\section{When defocus changes the dose response}

The rectangle law trades exposure latitude against depth of focus for a printed line. Its derivation assumes that dose and focus contribute to the linewidth additively. This guide locates the step that uses this assumption, replaces the assumption by the lowest mixed term, and evaluates the change for a model of a 100 nm semi-isolated line exposed with dry ArF light. At each \emph{Predict}, write down an answer before reading on.

\subsection{The law and its conventions}

Let $E$ be the dose and $z$ the distance from best focus. The dose $E_0$ gives the target linewidth $\mathrm{CD}_0$ at $z=0$. With $u=\ln(E/E_0)$, the additive model is
\begin{equation}
\mathrm{CD}=\mathrm{CD}_0+a\,u+b\,z^2 ,\qquad a\neq 0,\quad b\neq 0 .
\label{eq:additive}
\end{equation}
A point $(u,z)$ is acceptable if $|\mathrm{CD}-\mathrm{CD}_0|\le D$.

Consider rectangles centred on best focus. Such a rectangle covers $|z|\le Z$ and some interval of $u$, and every point in it must be acceptable. Its depth of focus is $\mathrm{DOF}=2Z$. The exposure latitude $\mathrm{EL}$ is the greatest length of the $u$ interval for that $Z$. It is therefore the logarithm of the ratio of the two limiting doses, and a latitude quoted in percent below means $100\,\mathrm{EL}$. Define
\begin{equation}
\mathrm{EL}_0=\frac{2D}{|a|},\qquad
\mathrm{DOF}_{\max}=2\sqrt{\frac{2D}{|b|}},\qquad
q=\frac{\mathrm{DOF}}{\mathrm{DOF}_{\max}} .
\label{eq:scales}
\end{equation}

Scaled variables remove the signs and units. Let $\eta=+1$ for $b>0$ and $\eta=-1$ for $b<0$, and set
\begin{equation}
w=\frac{\eta a u}{D},\qquad
t=\frac{4z^2}{\mathrm{DOF}_{\max}^2},\qquad
\delta=\frac{\eta(\mathrm{CD}-\mathrm{CD}_0)}{D} .
\label{eq:scaled}
\end{equation}
Equation (\ref{eq:additive}) becomes
\begin{equation}
\delta=w+2t ,\qquad -1\le\delta\le 1 ,
\label{eq:delta0}
\end{equation}
where the inequalities state the tolerance. The rectangle now covers $0\le t\le q^2$ and $w_1\le w\le w_2$. A length $w_2-w_1$ corresponds to a length $D(w_2-w_1)/|a|$ in $u$, so
\begin{equation}
\frac{\mathrm{EL}}{\mathrm{EL}_0}=\frac{w_2-w_1}{2} .
\label{eq:convert}
\end{equation}

\paragraph{Predict.} Which two corners of the rectangle decide whether all of it is acceptable?

\paragraph{Answer.} In (\ref{eq:delta0}), $\delta$ grows with both $w$ and $t$. Its smallest value is $w_1$, at best focus, and its largest value is $w_2+2q^2$, at the edge of the focus range. The widest interval has $w_1=-1$ and $w_2=1-2q^2$. Equation (\ref{eq:convert}) then gives the rectangle law
\begin{equation}
\frac{\mathrm{EL}}{\mathrm{EL}_0}=1-q^2 ,\qquad 0\le q\le 1 .
\label{eq:law}
\end{equation}

The area of the rectangle is proportional to $q(1-q^2)$. Its derivative, $1-3q^2$, changes from positive to negative at $q=1/\sqrt3$. The largest rectangle therefore has $q=1/\sqrt3$ and $\mathrm{EL}=2\,\mathrm{EL}_0/3$.

\subsection{Where additivity enters}

Fix a defocus, and hence $t$, and ask which doses are acceptable there. Equation (\ref{eq:delta0}) gives
\begin{equation}
-1-2t\le w\le 1-2t .
\label{eq:strip}
\end{equation}
The length of this interval is 2 at every $t$. Defocus slides the interval of acceptable doses along the dose axis and leaves its length unchanged. This is where additivity enters: the limit $w_2=1-2q^2$ uses the same dose sensitivity at the edge of the focus range as at best focus.

\paragraph{Predict.} Suppose that $\mathrm{CD}$ is a smooth function of $u$ and $z$, and that it is even in $z$. What is the lowest term that breaks additivity?

\paragraph{Answer.} The Taylor series about $u=0$, $z=0$ contains pure powers of $u$, pure even powers of $z$, and products of the two. The product of lowest degree is $u z^2$. Keep the pure terms as they stand in (\ref{eq:additive}) and add this product:
\begin{equation}
\mathrm{CD}=\mathrm{CD}_0+a\,u+b\,z^2+c\,u\,z^2 .
\label{eq:mixed}
\end{equation}
The dose sensitivity $\partial\mathrm{CD}/\partial u=a+cz^2$ now depends on defocus. Equivalently, the coefficient of $z^2$, which is $b+cu$, now depends on dose.

Insert the scaled variables (\ref{eq:scaled}) into (\ref{eq:mixed}). The first two terms give $w+2t$ as before. In the third, $u=\eta Dw/a$ and $z^2=2Dt/|b|$, so that
\begin{equation}
\delta=w+2t+\kappa\,w\,t ,\qquad \kappa=\frac{2Dc}{a|b|} .
\label{eq:delta1}
\end{equation}
One dimensionless number, $\kappa$, carries the whole departure from additivity in this model.

\subsection{What the number $\kappa$ measures}

For $c\neq0$ the coefficient of $z^2$ in (\ref{eq:mixed}) vanishes at $u_{\mathrm{iso}}=-b/c$. At this isofocal dose the linewidth does not depend on focus, and its value is $\mathrm{CD}_{\mathrm{iso}}=\mathrm{CD}_0-ab/c$. Solving for $c$ and inserting it into the definition of $\kappa$ gives
\begin{equation}
\kappa=-\frac{2\eta D}{\mathrm{CD}_{\mathrm{iso}}-\mathrm{CD}_0} .
\label{eq:iso}
\end{equation}
The condition $|\kappa|<2$ thus says that the isofocal linewidth lies outside the tolerance band. This condition is a premise from here on.

\subsection{The corrected latitude}

\paragraph{Predict.} Do the same two corners still decide?

\paragraph{Answer.} At a fixed dose, the slope of $\delta$ with respect to $t$ is $2+\kappa w$. The rectangle contains $z=0$, where the tolerance requires $|w|\le1$. With $|\kappa|<2$ the slope is positive. At each dose, $\delta$ therefore runs from $w$ at best focus up to its largest value at $t=q^2$. The two conditions are
\begin{equation}
w\ge -1,\qquad w(1+\kappa q^2)+2q^2\le 1 .
\label{eq:conditions}
\end{equation}
Take $0\le q^2\le 2/(2-\kappa)$. The factor $1+\kappa q^2$ is linear in $q^2$ and equals 1 and $(2+\kappa)/(2-\kappa)$ at the two ends of this range. Both values are positive, so the factor is positive throughout, and division by it gives
\begin{equation}
w_1=-1,\qquad w_2=\frac{1-2q^2}{1+\kappa q^2} .
\label{eq:limits}
\end{equation}
The difference $1-w_2=(2+\kappa)q^2/(1+\kappa q^2)$ is not negative, so the interval also satisfies $w\le1$. The same two corners decide, and (\ref{eq:convert}) yields
\begin{equation}
\frac{\mathrm{EL}}{\mathrm{EL}_0}=\frac{1-(1-\kappa/2)\,q^2}{1+\kappa q^2} .
\label{eq:full}
\end{equation}
This latitude falls to zero at $q^2=2/(2-\kappa)$, where the additive law has $q^2=1$.

Subtract the additive law (\ref{eq:law}) from (\ref{eq:full}). Over the common denominator, the numerator is $\kappa q^2/2-\kappa q^2(1-q^2)$, so
\begin{equation}
\frac{\mathrm{EL}}{\mathrm{EL}_0}-(1-q^2)
=-\frac{\kappa q^2\left(\tfrac12-q^2\right)}{1+\kappa q^2} .
\label{eq:difference}
\end{equation}
To first order in $\kappa$ the denominator is 1. The first correction to the rectangle law is therefore
\begin{equation}
\frac{\mathrm{EL}}{\mathrm{EL}_0}=1-q^2-\kappa q^2\left(\tfrac12-q^2\right)+O(\kappa^2) .
\label{eq:first}
\end{equation}

\paragraph{Predict.} The correction vanishes at $q^2=1/2$ for every allowed $\kappa$. Why there?

\paragraph{Answer.} At $q^2=1/2$ the corner that limits the dose sits at $w_2=0$, which is the dose $E_0$. The mixed term is proportional to $w$, so it is zero at that corner. The other deciding corner is at best focus, where the mixed term is also zero. For smaller $q$ the limiting corner has $w_2>0$, and a positive $\kappa$ raises $\delta$ there and costs latitude. For larger $q$ it has $w_2<0$, and a positive $\kappa$ lowers $\delta$ there and returns latitude.

\subsection{Size for the semi-isolated line}

Take $\mathrm{CD}_0=$ 100 nm and $D=$ 10 nm. The exposure system and the resist enter through $a$, $b$ and $c$, which are assumed here, so the results belong to this model. All three coefficients are taken as negative: the line narrows with dose, it narrows with defocus at $E_0$, and the narrowing with defocus grows with dose. The assumed magnitude of $a$ is 100 nm per unit of $u$. At a reference defocus $z_r=$ 100 nm, the assumed magnitudes are $|b|z_r^2=$ 3 nm and $|c|z_r^2=$ 7.5 nm, the latter per unit of $u$.

Equation (\ref{eq:scales}) gives $\mathrm{EL}_0$ as 20\% and $\mathrm{DOF}_{\max}$ as 516 nm. The isofocal linewidth is 140 nm, which lies outside the tolerance band.

\paragraph{Predict.} What is the sign of $\kappa$, and does the recommended rectangle at $q=1/\sqrt3$ gain or lose latitude?

\paragraph{Answer.} Since $a$ and $c$ have the same sign, $\kappa$ is positive. Its value is 0.500. The recommended rectangle has $q^2=1/3$, below the crossing at $1/2$, so it loses latitude. The following table compares the three formulas, with latitudes in percent.

\begin{center}
\begin{tabular}{ccccc}
$q^2$ & DOF (nm) & additive (\ref{eq:law}) & first order (\ref{eq:first}) & full (\ref{eq:full}) \\
\hline
$1/4$ & 258 & 15.00 & 14.38 & 14.44 \\
$1/3$ & 298 & 13.33 & 12.78 & 12.86 \\
$1/2$ & 365 & 10.00 & 10.00 & 10.00 \\
$3/4$ & 447 & 5.000 & 6.875 & 6.364 \\
\end{tabular}
\end{center}

If the depth of focus is held at the value recommended by the additive law, the latitude drops from 13.33\% to 12.86\%. This is a relative loss of 3.57\%. By (\ref{eq:difference}), the full correction is the first-order correction divided by $1+\kappa q^2$. At $q^2=1/3$ this divisor is 1.17.

The additive law (\ref{eq:law}), the first-order formula (\ref{eq:first}) and the full formula (\ref{eq:full}) are compared below as latitude against depth of focus, with $\mathrm{EL}_0$ held at 20\%, $\mathrm{DOF}_{\max}$ at 516 nm and $\kappa$ at 0.500. The three curves cross at $q^2=1/2$, a depth of focus of 365 nm: both corrected curves run below the additive one before the crossing and above it afterwards. Beyond the crossing the first-order curve rises increasingly above the full one.

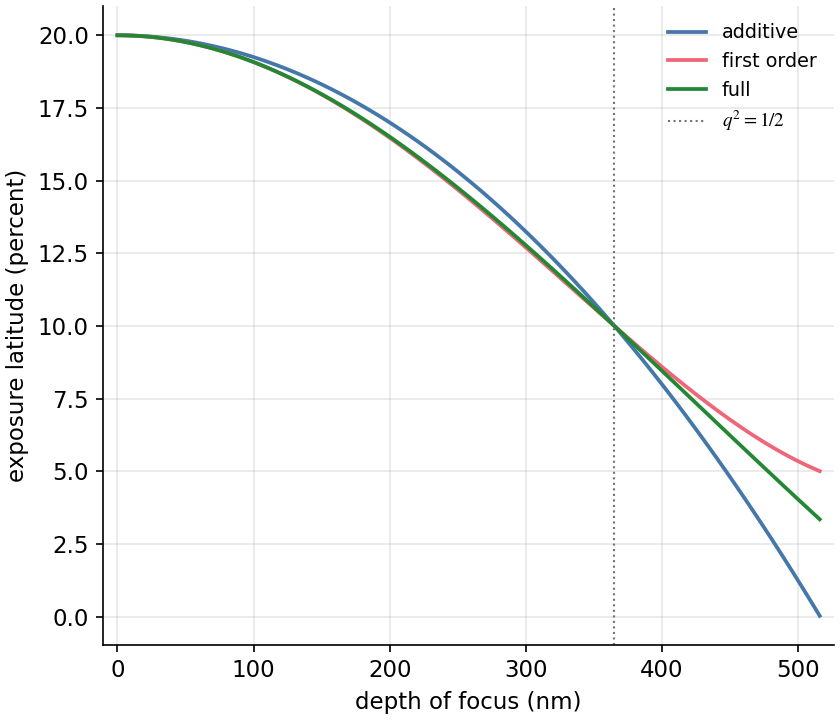

\subsection{What happens at the corner}

\paragraph{Predict.} Suppose the additive rectangle with $q=1/\sqrt3$ is used without change. Where does it leave the tolerance band?

\paragraph{Answer.} Its critical corner is at $w=1/3$, $t=1/3$. Equation (\ref{eq:delta1}) gives
\begin{equation}
\delta=\frac13+\frac23+\frac{\kappa}{9}=1+\frac{\kappa}{9} .
\label{eq:corner}
\end{equation}
For positive $\kappa$ the corner is outside by $\kappa D/9$, which is 0.556 nm here. Since $\eta=-1$ in this model, the line is too narrow there: its width is 89.44 nm, against a lower limit of 90 nm. The corner lies at high dose and full defocus.

\subsection{The corrected optimum}

The largest rectangle also moves. To first order in $\kappa$, its area is proportional to
\begin{equation}
A(q)=q-q^3-\kappa\left(\tfrac12 q^3-q^5\right) .
\label{eq:area}
\end{equation}

\paragraph{Predict.} The latitude at $q=1/\sqrt3$ has fallen. Does the best depth of focus fall as well?

\paragraph{Answer.} Set the derivative of (\ref{eq:area}) to zero:
\begin{equation}
1-3q^2-\kappa\left(\tfrac32 q^2-5q^4\right)=0 .
\label{eq:stationary}
\end{equation}
Write $q^2=1/3+\kappa\tau$. The terms of first order in $\kappa$ give $-3\tau-(1/2-5/9)=0$, so $\tau=1/54$. The best depth of focus grows for positive $\kappa$. Taking the square root, and inserting $q^2$ into (\ref{eq:first}), gives
\begin{equation}
q_*=\frac{1}{\sqrt3}\left(1+\frac{\kappa}{36}\right),\qquad
\frac{\mathrm{EL}_*}{\mathrm{EL}_0}=\frac23\left(1-\frac{\kappa}{9}\right) ,
\label{eq:optimum}
\end{equation}
both up to terms of order $\kappa^2$. The product of the two shows that the largest area changes by the factor $1-\kappa/12$ to the same order.

The full formula (\ref{eq:full}) can be optimised as well. The derivative of $q\,\mathrm{EL}/\mathrm{EL}_0$ has the sign of
\begin{equation}
F(q^2)=1-\left(3-\frac{\kappa}{2}\right)q^2-\kappa\left(1-\frac{\kappa}{2}\right)q^4 .
\label{eq:F}
\end{equation}
This quadratic in $q^2$ equals 1 at $q^2=0$ and $-2(2+\kappa)/(2-\kappa)$ at $q^2=2/(2-\kappa)$. The second value is negative, so $F$ has one zero between these ends, and the area has its maximum there. The zero is
\begin{equation}
q_*^2=\frac{4}{6-\kappa+\sqrt{36+4\kappa-7\kappa^2}} .
\label{eq:root}
\end{equation}

For the model line, (\ref{eq:root}) and (\ref{eq:full}) give a depth of focus of 304.3 nm and a latitude of 12.60\%. The first-order expressions (\ref{eq:optimum}) give 302.3 nm and 12.59\%. The additive law gives 298.1 nm and 13.33\%.

\subsection{A last check of the sign}

\paragraph{Predict.} Reverse the sign of $c$ and keep everything else, including the depth of focus at $q=1/\sqrt3$. Is the gain in latitude equal to the earlier loss?

\paragraph{Answer.} Reversing $c$ reverses $\kappa$. The first-order correction changes sign and keeps its size. In the full correction (\ref{eq:difference}), the divisor changes from $1+|\kappa|/3$ to $1-|\kappa|/3$, so the gain exceeds the loss. The latitude becomes 14.00\%, a gain of 0.667 percentage points over the additive law, where the original sign gave a loss of 0.476 percentage points.